Dear colleague,

For your phase-shift mask, the phase shift produced by the absorber and the light lost in it are tied together by one ratio of optical constants. I derive the tie from the boundary conditions, so that the part played by the absorber's surfaces stays visible.

## Premises and conventions

1. Fields vary as $e^{-i\omega t}$. The vacuum wavelength is $\lambda$, and $k=2\pi/\lambda$.
2. The absorber is a uniform, isotropic, non-magnetic layer of thickness $h$ and index $n=1+\eta$, with $\eta=-\delta+i\beta$, $\delta>0$ and $\beta\ge 0$. With this time convention a positive $\beta$ means absorption.
3. Light arrives from vacuum at a fixed angle $\theta<90^\circ$ from the normal. The $z$ axis points into the mask, and the absorber fills $0<z<h$.
4. Below $z=h$ lies a laterally uniform mirror. With vacuum above it, its amplitude reflection coefficient at the plane $z=h$ is $\rho\neq 0$.
5. The reference is the same mirror with vacuum in place of the absorber. Both regions are treated as laterally infinite, so edge diffraction does not enter.
6. "Small $\delta$ and $\beta$" means the limit $\delta\to0$ at fixed ratio $b=\beta/\delta$ and fixed $\rho$.

## Step 1: the wave inside the absorber

Lateral uniformity conserves the lateral wavenumber $k\sin\theta$. The normal wavenumbers in vacuum and absorber are therefore

$$q_0=k\cos\theta,\qquad q=k\sqrt{n^2-\sin^2\theta},$$

with the root that tends to $q_0$ as $\eta\to0$. Since $n^2-\sin^2\theta=\cos^2\theta+2\eta+\eta^2$, expansion of the root gives

$$q=q_0+\frac{k\eta}{\cos\theta}-\frac{k\eta^2\tan^2\theta}{2\cos\theta}+O(k\eta^3).$$

The first-order term carries $1/\cos\theta$: oblique incidence increases both the phase difference and the absorption by the same factor.

## Step 2: reflection from the complete stack

Let $F$ be the tangential electric field for s polarization, or the tangential magnetic field for p polarization. Maxwell's equations make $F$ and $F'/\sigma$ continuous, where $\sigma=1$ for s and $\sigma=n^2$ for p; in vacuum $\sigma=1$ for both.

In the absorber, $F=Ae^{iqz}+Be^{-iqz}$. Define the ratio of upward to downward waves, $\Gamma(z)=(B/A)e^{-2iqz}$. Then

$$\frac{F'}{i\sigma F}=p\,\frac{1-\Gamma}{1+\Gamma},\qquad p=\frac{q}{\sigma}.$$

The same expression holds in vacuum with $p_0=q_0$ and the vacuum wave ratio. At given frequency and lateral wavenumber, the mirror fixes this quotient at $z=h$, whatever lies above it. Hence

$$p\,\frac{1-\Gamma(h)}{1+\Gamma(h)}=p_0\,\frac{1-\rho}{1+\rho}.$$

(Where a denominator vanishes, the relation is read in cross-multiplied form.) With the interface coefficient

$$r=\frac{p_0-p}{p_0+p},$$

solving for $\Gamma(h)$ gives

$$\Gamma(h)=\frac{\rho-r}{1-r\rho}.$$

The definition of $\Gamma$ gives $\Gamma(0)=\Gamma(h)E$, with $E=e^{2iqh}$. This factor is the double pass. Matching the quotient once more at $z=0$ gives the reflection coefficient of the covered mirror,

$$R=\frac{r+\Gamma(h)E}{1+r\,\Gamma(h)E}.$$

For the open region, $r=0$ and $q=q_0$, so $R_0=\rho e^{2iq_0h}$. Both coefficients refer to the plane $z=0$. The quantity we need is their ratio,

$$G=\frac{R}{R_0}.$$

Its argument is the phase difference and $|G|^2$ is the reflected intensity relative to the open region.

## Step 3: the limit of small optical contrast

Insert the expansion of $q$ into $r$. To first order,

$$r_s=-\frac{\eta}{2\cos^2\theta},\qquad r_p=\frac{\eta\cos2\theta}{2\cos^2\theta}.$$

Both vanish as $\delta\to0$. The phase need not vanish, because the layer can be made thicker as $\delta$ falls. Define

$$\Delta=\frac{2k\delta h}{\cos\theta}$$

and hold it fixed, so that $kh=\Delta\cos\theta/(2\delta)$. The expansion of Step 1 then yields

$$2(q-q_0)h=\Delta\,\frac{\eta}{\delta}-\frac{\Delta\,\eta^2\tan^2\theta}{2\delta}+O(\delta^2)
=-\Delta+i\Delta b+O(\delta).$$

Thus $E$ stays bounded, while $r\to0$ gives $\Gamma(h)\to\rho$ and $R-\rho E\to0$. Division by $R_0$, whose modulus is the fixed number $|\rho|$, leaves

$$G\to e^{2i(q-q_0)h}\to e^{-i\Delta}\,e^{-\Delta\beta/\delta}.$$

The minus sign in the phase says that the wave accumulates less phase in the absorber than in vacuum, as $\delta>0$ requires.

## Step 4: the half-wave condition and its cost

Opposite signs of the two reflected amplitudes require $\Delta$ to be an odd multiple of $\pi$. The thinnest layer has $\Delta=\pi$. Setting $2k\delta h/\cos\theta=\pi$ and using $k=2\pi/\lambda$,

$$\boxed{h=\frac{\lambda\cos\theta}{4\delta}}$$

The amplitude is multiplied by $e^{-\pi\beta/\delta}$, and the intensity by its square:

$$\boxed{|G|^2=e^{-2\pi\beta/\delta}}$$

Wavelength and angle have cancelled from the explicit formula, because $h$ was chosen to suit them. Two consequences follow.

- **Wavelength.** The optical constants are functions of $\lambda$. The intensity is unchanged between two wavelengths if $\beta/\delta$ is the same at both and $h$ is chosen anew for each.
- **Angle.** Suppose $h$ was set for angle $\theta_0$ and the finished mask is lit at $\theta$, with the same $\lambda$. Then $\Delta=\pi\cos\theta_0/\cos\theta$, and the intensity factor is $\exp[-2\pi(\beta/\delta)\cos\theta_0/\cos\theta]$. A fixed layer does depend on angle.

Read backwards, the result selects a material: a desired relative intensity $T$ requires $\beta/\delta=\ln(1/T)/(2\pi)$. Changing the thickness cannot repair a wrong ratio while $\Delta=\pi$ is maintained.

## Step 5: what the surfaces add

At finite $\delta$ the interface coefficient $r$ is in general not zero. Expanding $R$ to first order in $r$ gives

$$\frac{R}{\rho E}=1+\frac{r(1-E)(1+\rho^2E)}{\rho E}+O(r^2).$$

The correction contains $E$ itself, and hence the rapid phase $2q_0h$. It also reverses sign when $\rho$ is replaced by $-\rho$. The surfaces can therefore raise or lower the intensity, depending on the phase of the mirror's reflection at the absorber's lower face.

## Numerical illustration: a model ruthenium–rhenium absorber

Take $\lambda=$ 13.5 nm and $\theta=$ 6°. For a model layer standing in for your ruthenium–rhenium alloy, I assume $\delta=$ 0.1 and $\beta=$ 0.025. The results belong to this model; a particular alloy film needs its own two constants.

The boxed formulas give

- thickness $h=$ 33.6 nm;
- relative reflected intensity $|G|^2=$ 0.208.

To show the surface contribution, I keep this thickness and evaluate the full expression for $R$ in s polarization, with the unexpanded $q$. The mirror coefficient is assumed to be real, with magnitude 0.8, and I take both signs:

| Model | Relative intensity | Departure of phase difference from 180° (magnitude) |
|---|---:|---:|
| Small-contrast limit | 0.208 | 0° |
| Full stack, $\rho>0$ | 0.146 | 1.2° |
| Full stack, $\rho<0$ | 0.276 | 0.91° |

The two full-stack intensities lie on opposite sides of the limiting value. In this model, then, $\beta/\delta$ sets the cost of the double pass, and the phase of the mirror decides whether the absorber's surfaces add to that cost or reduce it.

Step 5 is illustrated by plotting the relative intensity against the absorber thickness $h$ in s polarization, with $\lambda=$ 13.5 nm, $\theta=$ 6°, $\delta=$ 0.1, $\beta=$ 0.025 and $|\rho|=$ 0.8 held fixed. The small-contrast limit falls smoothly, while the two full-stack curves swing about it and exchange sides as the thickness changes. The vertical line marks the half-wave thickness used in the table, where the curve for $\rho>0$ lies below the limit and the curve for $\rho<0$ above it.

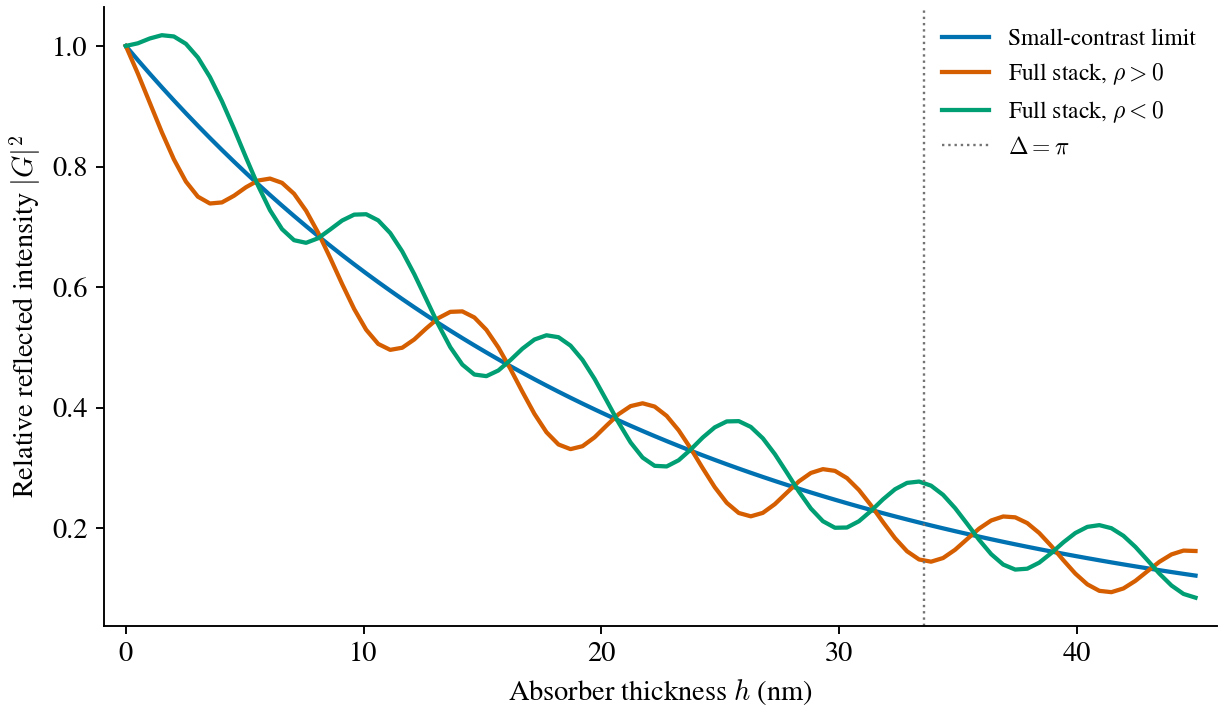

